\section*{Determinant form of the Lyddane--Sachs--Teller relation}

\subsection*{Problem}

A film of monoclinic $\beta$-Ga$_2$O$_3$ (space group 12, point group $2/m$) of thickness $d=10$ nm serves as a gate dielectric between two metal electrodes. The twofold axis is $b$, and the mirror plane is perpendicular to it. Take right-handed Cartesian axes with $z$ along $b$ and $x$ along the reciprocal lattice vector $a^*$, which lies in the mirror plane. The faces of the film are normal to $x$.

Two compiled bulk values are given. The static dielectric constant along $a^*$ is $\epsilon^s_{xx}=10.2$ (RF capacitance, room temperature; listed by Gopalan 2020). The isotropic value of the high-frequency dielectric constant is $\kappa=3.57$ (temperature not stated; listed by Schubert 2016).

Represent the lattice response in the mirror plane by a model with three polar modes of symmetry $B_u$. Mode $j$ has a transverse optical (TO) wavenumber $\tilde\nu_{T,j}$, a dipole at the angle $\alpha_j$ from $x$ towards $y$, and a strength $\Delta_j$, which is its contribution to the static dielectric constant along its own dipole. The number of modes and the entries of the table are assumed parameters. It is also assumed that both compiled values apply to the film at one temperature and that the high-frequency tensor is $\kappa$ times the unit matrix. Results that rest on these assumptions belong to the model.

\begin{center}
\begin{tabular}{cccc}
$j$ & $\tilde\nu_{T,j}$ (cm$^{-1}$) & $\alpha_j$ (degrees) & $\Delta_j$ \\ \hline
1 & 300 & 20 & to be found \\
2 & 350 & 80 & 4 \\
3 & 650 & 130 & 2
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] For any number $N$ of $B_u$ modes, derive the relation between the in-plane dielectric tensors and the TO and longitudinal optical (LO) frequencies.
\item[(b)] Find $\Delta_1$, the static in-plane tensor and its determinant.
\item[(c)] Find the LO wavenumbers and field directions, and verify the relation.
\item[(d)] Find the wavenumbers of the lattice waves that travel along $a^*$, and the relation that they obey.
\item[(e)] Find the capacitance per area, and state what the TO and LO frequencies determine about it.
\end{enumerate}

\subsection*{Solution (a): the relation}

\paragraph{The premises.}
The crystal has no free carriers and is held at fixed strain. Its lattice is harmonic, undamped and stable, so every optical mode has a positive frequency. Wavelengths are long compared with the cell, and retardation is left out, so the macroscopic fields obey $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$. The electrons contribute a real, symmetric, positive definite tensor $\epsilon^\infty$ that is independent of frequency; in part (a) it need not be isotropic. Units are SI, $\epsilon_0$ is the vacuum permittivity, and all dielectric tensors are relative ones. Fields vary as $e^{-i\omega t}$, and the wavenumber is $\tilde\nu=\omega/(2\pi c)$.

\paragraph{Why a $2\times2$ block can be treated alone.}
The mirror operation $z\to-z$ must leave the dielectric tensor unchanged, which forces $\epsilon_{xz}=\epsilon_{yz}=0$. A dipole is a vector, so a mode that carries one must transform like a component of a vector. In the group $2/m$ the component $z$ belongs to $A_u$, while $x$ and $y$ both belong to $B_u$. The $A_u$ modes therefore contribute to $\epsilon_{zz}$, and the $B_u$ modes to the in-plane block. Since every direction in the plane transforms in the same way, symmetry does not fix the angles $\alpha_j$. From here on, vectors have two components and dielectric tensors are $2\times2$. The count $N$ excludes the acoustic modes, because a rigid translation of a neutral cell creates no dipole.

\paragraph{Where the mode dipoles enter.}
Let $Q_j$ be the mass-weighted normal coordinate of mode $j$, in $\mathrm{kg^{1/2}\,m}$, for a primitive cell of volume $V$. The mode gives the cell a dipole $\mathbf Z_jQ_j$, with $\mathbf Z_j$ in $\mathrm{C\,kg^{-1/2}}$. The single coupling energy $-Q_j\mathbf Z_j\cdot\mathbf E$ supplies both the force on the mode and its polarization, so the same vector appears in both equations:
\begin{equation}
\ddot Q_j+\omega_{T,j}^2Q_j=\mathbf Z_j\cdot\mathbf E,\qquad
\mathbf D=\epsilon_0\epsilon^\infty\mathbf E+\frac1V\sum_j\mathbf Z_jQ_j .
\end{equation}
Put $q_j=Q_j/\sqrt{\epsilon_0V}$ and $\mathbf v_j=\mathbf Z_j/\sqrt{\epsilon_0V}$. The product $\epsilon_0V$ has the unit $\mathrm{C^2\,s^2\,kg^{-1}}$, so $\mathbf v_j$ has the unit $\mathrm{s^{-1}}$. Collect the $q_j$ in a column $q$, let $A$ be the $2\times N$ matrix with columns $\mathbf v_j$, and let $T$ be the diagonal matrix of the $\omega_{T,j}^2$. With a scalar beside a matrix understood to multiply the unit matrix,
\begin{equation}\label{eq:motion}
(T-\omega^2)\,q=A^{\mathsf T}\mathbf E,\qquad
\mathbf D/\epsilon_0=\epsilon^\infty\mathbf E+Aq .
\end{equation}
Eliminating $q$ gives $\mathbf D=\epsilon_0\epsilon(\omega)\mathbf E$ with
\begin{equation}\label{eq:eps}
\epsilon(\omega)=\epsilon^\infty+A(T-\omega^2)^{-1}A^{\mathsf T}
=\epsilon^\infty+\sum_{j=1}^N\frac{\Delta_j\,\omega_{T,j}^2}{\omega_{T,j}^2-\omega^2}\,P_j .
\end{equation}
Here $\mathbf v_j=\sqrt{\Delta_j}\,\omega_{T,j}\,\mathbf e_j$ defines the dimensionless strength, $\mathbf e_j=(\cos\alpha_j,\sin\alpha_j)^{\mathsf T}$ is the dipole direction, and $P_j=\mathbf e_j\mathbf e_j^{\mathsf T}$ projects onto it. The static tensor is $\epsilon^s=\epsilon(0)$.

\paragraph{Why the problem does not split along two axes.}
Suppose that the TO frequencies are distinct and that one fixed pair of axes diagonalizes $\epsilon(\omega)$ at every frequency. The residue at each pole is then diagonal in those axes, so all the $P_j$ commute. Direct multiplication gives
\begin{equation}
P_jP_k-P_kP_j=\tfrac12\sin[2(\alpha_k-\alpha_j)]
\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
\end{equation}
This vanishes if and only if the two dipoles are parallel or perpendicular. For the angles in the table it does not vanish. The principal axes then turn with frequency, and the modes cannot be divided into two sets with one scalar relation each.

\paragraph{What transverse and longitudinal mean here.}
A TO mode is a free oscillation with $\mathbf E=0$. By Eq.~\eqref{eq:motion} its squared frequency is an eigenvalue of $T$, and its $\mathbf D$ lies along $\mathbf e_j$. The condition $\nabla\cdot\mathbf D=0$ is met by a wave vector perpendicular to that dipole.

An LO mode is a free oscillation with $\mathbf D=0$, both components vanishing. Equation~\eqref{eq:motion} then gives $\mathbf E=-(\epsilon^\infty)^{-1}Aq$, and hence
\begin{equation}\label{eq:L}
Lq=\omega^2q,\qquad L=T+A^{\mathsf T}(\epsilon^\infty)^{-1}A .
\end{equation}
The added term is symmetric and positive semidefinite, so $L$ has $N$ positive eigenvalues $\omega_{L,j}^2$. There are thus as many LO modes as TO modes, although the tensor has just two rows. If $\omega_{L,j}$ differs from every TO frequency, its field is nonzero and satisfies $\epsilon(\omega_{L,j})\mathbf E=0$, so the determinant of the tensor vanishes there. A wave vector along this field satisfies $\nabla\times\mathbf E=0$, and the polarization $-\epsilon_0\mathbf E$ is parallel to the wave vector. In this sense the mode is longitudinal.

\paragraph{One determinant, evaluated twice.}
With $\mathbf D=0$, Eq.~\eqref{eq:motion} is a homogeneous system for $q$ and $\mathbf E$ with the matrix
\begin{equation}
M=\begin{pmatrix}T-\omega^2&-A^{\mathsf T}\\ A&\epsilon^\infty\end{pmatrix}.
\end{equation}
Take $\omega$ different from the TO frequencies. Subtracting $A(T-\omega^2)^{-1}$ times the upper block row from the lower one clears the lower left block and leaves $\epsilon(\omega)$ at the lower right. Alternatively, adding $A^{\mathsf T}(\epsilon^\infty)^{-1}$ times the lower block row to the upper one clears the upper right block and leaves $L-\omega^2$ at the upper left. Neither operation changes the determinant, and both results are block triangular. Therefore
\begin{equation}
\det M=\det(T-\omega^2)\,\det\epsilon(\omega)=\det(L-\omega^2)\,\det\epsilon^\infty .
\end{equation}
Writing the two $N\times N$ determinants as products over eigenvalues gives
\begin{equation}\label{eq:factor}
\frac{\det\epsilon(\omega)}{\det\epsilon^\infty}
=\prod_{j=1}^N\frac{\omega_{L,j}^2-\omega^2}{\omega_{T,j}^2-\omega^2}.
\end{equation}
No TO frequency is zero, so we may set $\omega=0$. The result is the determinant form of the Lyddane--Sachs--Teller relation:
\begin{equation}\label{eq:lst}
\boxed{\;\frac{\det\epsilon^s}{\det\epsilon^\infty}
=\prod_{j=1}^N\left(\frac{\omega_{L,j}}{\omega_{T,j}}\right)^2\equiv\Pi\;}
\end{equation}
It holds under the premises above for arbitrary dipole directions, with the product taken over all optical $B_u$ modes.

\paragraph{What the index does and does not pair.}
The product equals $\det L/\det T$, so it needs no assignment of an LO mode to a particular TO mode. We number each set in ascending order. If an LO frequency coincides with a TO frequency, the two cancel in Eq.~\eqref{eq:factor}, and Eq.~\eqref{eq:lst} still holds. The left side is unchanged by a rotation of the axes within the plane, since a rotation has unit determinant.

\subsection*{Solution (b): the static tensor}

\paragraph{One datum fixes one strength.}
At zero frequency the $xx$ element of Eq.~\eqref{eq:eps} reads $\epsilon^s_{xx}=\kappa+\sum_j\Delta_j\cos^2\alpha_j$. Solving for the unknown strength,
\begin{equation}
\Delta_1=\frac{10.2-3.57-0.121-0.826}{0.8830}=6.436.
\end{equation}
The other elements are $\epsilon^s_{yy}=\kappa+\sum_j\Delta_j\sin^2\alpha_j$ and $\epsilon^s_{xy}=\sum_j\Delta_j\sin\alpha_j\cos\alpha_j$, so the model has
\begin{equation}\label{eq:static}
\epsilon^s=\begin{pmatrix}10.2&1.768\\ 1.768&9.376\end{pmatrix},\qquad
\frac{\det\epsilon^s}{\det\epsilon^\infty}=\frac{92.51}{12.74}=7.259.
\end{equation}

\paragraph{Where the angles sit in the determinant.}
For the $2\times2$ matrix $S=\sum_j\Delta_jP_j$ we have $\det(\kappa+S)=\kappa^2+\kappa\operatorname{tr}S+\det S$. Each projector has unit trace, and the Cauchy--Binet formula writes $\det S$ as a sum over pairs of modes:
\begin{equation}\label{eq:pairs}
\det\epsilon^s=\kappa^2+\kappa\sum_j\Delta_j+\sum_{j<k}\Delta_j\Delta_k\sin^2(\alpha_j-\alpha_k).
\end{equation}
The three terms are 12.74, 44.40 and 35.37. For parallel dipoles the last term vanishes, and Eq.~\eqref{eq:lst} reduces to the scalar relation $(\kappa+\sum_j\Delta_j)/\kappa=\Pi$ along their common direction. In the model the pair term supplies 38 percent of the determinant.

\subsection*{Solution (c): the LO modes}

\paragraph{Removing the units from the matrix.}
Choose the reference wavenumber $\tilde\nu_0=100$ cm$^{-1}$, for which $\omega_0=2\pi c\tilde\nu_0=18.8$ ps$^{-1}$. Define the pure numbers $t_j=(\tilde\nu_{T,j}/\tilde\nu_0)^2$ and $g_j=\sqrt{\Delta_jt_j/\kappa}$. Equation~\eqref{eq:L} becomes
\begin{equation}\label{eq:elements}
L_{jk}/\omega_0^2=t_j\delta_{jk}+g_jg_k\cos(\alpha_j-\alpha_k).
\end{equation}
The macroscopic field thus couples two modes in proportion to the cosine of the angle between their dipoles. The $t_j$ are 9.00, 12.25 and 42.25, and the $g_j$ are 4.028, 3.705 and 4.865. Hence
\begin{equation}
\frac{L}{\omega_0^2}=\begin{pmatrix}
25.225&7.461&-6.703\\
7.461&25.975&11.586\\
-6.703&11.586&65.919
\end{pmatrix}.
\end{equation}
Its eigenvalues $\lambda_j$ solve the characteristic equation, whose coefficients are, with alternating signs, the trace, the sum of the principal $2\times2$ minors and the determinant:
\begin{equation}
\lambda^3-117.12\,\lambda^2+3795.5\,\lambda-33810.7=0 .
\end{equation}

\paragraph{Each LO mode has its own direction.}
The wavenumbers are $\tilde\nu_{L,j}=\tilde\nu_0\sqrt{\lambda_j}$. The first row of $\epsilon(\omega_{L,j})\mathbf E=0$ gives the angle $\theta_j$ of the field from $x$ through $\tan\theta_j=-\epsilon_{xx}/\epsilon_{xy}$, with both elements taken from Eq.~\eqref{eq:eps} at $\omega_{L,j}$.

\begin{center}
\begin{tabular}{ccccc}
$j$ & $\lambda_j$ & $\tilde\nu_{L,j}$ (cm$^{-1}$) & $\theta_j$ (degrees) & $(\tilde\nu_{L,j}/\tilde\nu_{T,j})^2$ \\ \hline
1 & 14.85 & 385.4 & -29.4 & 1.650 \\
2 & 32.75 & 572.3 & 42.0 & 2.673 \\
3 & 69.52 & 833.8 & -52.9 & 1.645
\end{tabular}
\end{center}

The three directions differ, so no single direction of propagation carries all three LO modes. The factor $2\pi c$ and the unit cm$^{-1}$ cancel in each ratio, and
\begin{equation}
\Pi=1.650\times2.673\times1.645=7.259,
\end{equation}
in agreement with the ratio of determinants in Eq.~\eqref{eq:static}.

\paragraph{TO and LO frequencies need not alternate.}
By Weyl's inequalities, adding a positive semidefinite matrix of rank $r$ to a symmetric matrix leaves its $j$th eigenvalue between the original eigenvalues $j$ and $j+r$. The upper bound applies where that index exists. The matrix $L-T$ has rank one for parallel dipoles, which makes TO and LO frequencies alternate. For dipoles that span the plane it has rank two, and the bounds widen to
\begin{equation}\label{eq:weyl}
\omega_{T,j}\le\omega_{L,j}\le\omega_{T,j+2}.
\end{equation}
The model uses this freedom. Its lowest LO wavenumber, 385 cm$^{-1}$, lies above the second TO wavenumber, 350 cm$^{-1}$, and the ascending sequence is TO, TO, LO, LO, TO, LO.

\paragraph{Why every mode has to be counted.}
By Eq.~\eqref{eq:weyl}, each factor in $\Pi$ is at least one. A product from which some factors are missing is therefore a lower bound on the ratio of determinants. Leaving out the highest pair here gives 4.41 in place of 7.26.

\subsection*{Solution (d): waves along $a^*$}

\paragraph{A fixed wave vector imposes a different condition.}
For a wave along a unit vector $\mathbf n$ in the mirror plane, the field equations require $\mathbf E$ to be parallel to $\mathbf n$ and $\mathbf n\cdot\mathbf D=0$. The component of $\mathbf D$ perpendicular to $\mathbf n$ is left free. Projecting the second of Eqs.~\eqref{eq:motion} onto $\mathbf n$ gives $\mathbf E=-\mathbf n\,(\mathbf n^{\mathsf T}Aq)/(\mathbf n^{\mathsf T}\epsilon^\infty\mathbf n)$. The squared frequencies $\Omega_j^2$ of these waves are then the eigenvalues of
\begin{equation}
K=T+\frac{A^{\mathsf T}\mathbf n\,\mathbf n^{\mathsf T}A}{\mathbf n^{\mathsf T}\epsilon^\infty\mathbf n}.
\end{equation}
The block elimination of part (a) applies again, with the row $\mathbf n^{\mathsf T}A$ in place of $A$ and the number $\mathbf n^{\mathsf T}\epsilon^\infty\mathbf n$ in place of $\epsilon^\infty$. At zero frequency it yields
\begin{equation}\label{eq:scalar}
\frac{\mathbf n^{\mathsf T}\epsilon^s\mathbf n}{\mathbf n^{\mathsf T}\epsilon^\infty\mathbf n}
=\prod_{j=1}^N\left(\frac{\Omega_j}{\omega_{T,j}}\right)^2 .
\end{equation}
A scalar relation thus exists for each direction in the plane, but its frequencies depend on that direction.

\paragraph{The numbers for $\mathbf n$ along $x$.}
In this case $K_{jk}/\omega_0^2=t_j\delta_{jk}+g_jg_k\cos\alpha_j\cos\alpha_k$. Its eigenvalues give the wavenumbers $\Omega_j/(2\pi c)=348.2$, 441.0 and 751.3 cm$^{-1}$. They alternate with the TO wavenumbers, because $K-T$ has rank one. Subtraction from Eq.~\eqref{eq:elements} leaves the positive semidefinite matrix with elements $g_jg_k\sin\alpha_j\sin\alpha_k$, so $\Omega_j\le\omega_{L,j}$ for each $j$. The product in Eq.~\eqref{eq:scalar} is 2.857, which equals $\epsilon^s_{xx}/\kappa=10.2/3.57$.

\subsection*{Solution (e): the capacitance}

\paragraph{Which element the electrodes select.}
Take the film to be homogeneous and laterally unbounded, with ideal electrodes and no interface layers. The tangential field vanishes at the metal, so a static voltage $U$ produces a field of magnitude $U/d$ along $x$. The charge per area has the magnitude of $D_x$, namely $\epsilon_0\epsilon^s_{xx}U/d$. The capacitance per area is
\begin{equation}
C=\frac{\epsilon_0\epsilon^s_{xx}}{d}
=\frac{8.854\ \mathrm{pF\,m^{-1}}\times10.2}{10\ \mathrm{nm}}
=903\ \mathrm{nF\,cm^{-2}}.
\end{equation}

\paragraph{What the rest of the product measures.}
Using the LO frequencies of part (c) in a scalar relation would give the dielectric constant $\kappa\Pi=25.9$, too large for this capacitor by a factor of 2.54. To identify this factor, divide Eq.~\eqref{eq:lst} by Eq.~\eqref{eq:scalar} with $\mathbf n$ along $x$:
\begin{equation}
\epsilon_\perp\equiv\epsilon^s_{yy}-\frac{(\epsilon^s_{xy})^2}{\epsilon^s_{xx}}
=\kappa\prod_{j=1}^N\left(\frac{\omega_{L,j}}{\Omega_j}\right)^2=9.07.
\end{equation}
The factor is $\epsilon_\perp/\kappa$. If $D_x=0$, then $E_x=-\epsilon^s_{xy}E_y/\epsilon^s_{xx}$ and $D_y=\epsilon_0\epsilon_\perp E_y$. Thus $\epsilon_\perp$ is the static dielectric constant along $y$ at vanishing $D_x$. It is a lower bound on $\epsilon^s_{yy}$, which is the constant at vanishing $E_x$ and equals 9.38 in the model.

\paragraph{The frequencies fix a geometric mean.}
The principal values of the static tensor are
\begin{equation}
\epsilon_\pm=\frac{\epsilon^s_{xx}+\epsilon^s_{yy}}2
\pm\sqrt{\left(\frac{\epsilon^s_{xx}-\epsilon^s_{yy}}2\right)^2+(\epsilon^s_{xy})^2},
\end{equation}
which gives $\epsilon_+=11.60$ and $\epsilon_-=7.973$. The axis of $\epsilon_+$ lies at $\phi=38.4$ degrees from $x$, where $\tan2\phi=2\epsilon^s_{xy}/(\epsilon^s_{xx}-\epsilon^s_{yy})$. Model films of the same thickness, cut with their normals along the two principal axes, have $C_\pm=\epsilon_0\epsilon_\pm/d$, that is, 1030 and 706 nF\,cm$^{-2}$.

Turning all the dipoles through a common angle leaves Eq.~\eqref{eq:elements} unchanged, and with it every TO and LO frequency, while $\epsilon^s_{xx}$ runs through the whole interval from $\epsilon_-$ to $\epsilon_+$. These frequencies and $\kappa$ therefore do not determine the capacitance of a particular cut. Since $\epsilon_+\epsilon_-=\det\epsilon^s$, Eq.~\eqref{eq:lst} shows that they determine the geometric mean of the two extreme capacitances. For the model $\kappa\sqrt\Pi=9.62$, and
\begin{equation}
\sqrt{C_+C_-}=\frac{\epsilon_0\kappa}{d}\prod_{j=1}^3\frac{\tilde\nu_{L,j}}{\tilde\nu_{T,j}}
=852\ \mathrm{nF\,cm^{-2}}.
\end{equation}

How far can the capacitance of a particular cut lie from this mean? The figure shows $C(\psi)=\epsilon_0\,\mathbf n^{\mathsf T}\epsilon^s\mathbf n/d$ for model films of thickness 10 nm whose normal $\mathbf n$ lies in the mirror plane at the angle $\psi$ from $a^*$ towards $y$; all of them have the same TO and LO frequencies. The curve runs from 706 to 1030 nF\,cm$^{-2}$, on both sides of the geometric mean that these frequencies and $\kappa$ fix (horizontal line), and the $a^*$ cut of the problem (vertical line) lies 6.0 percent above that mean.

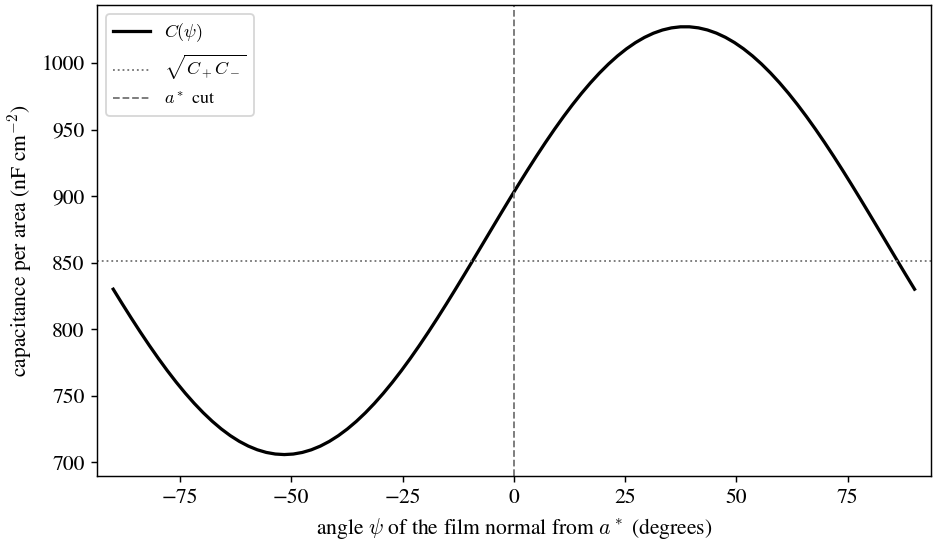

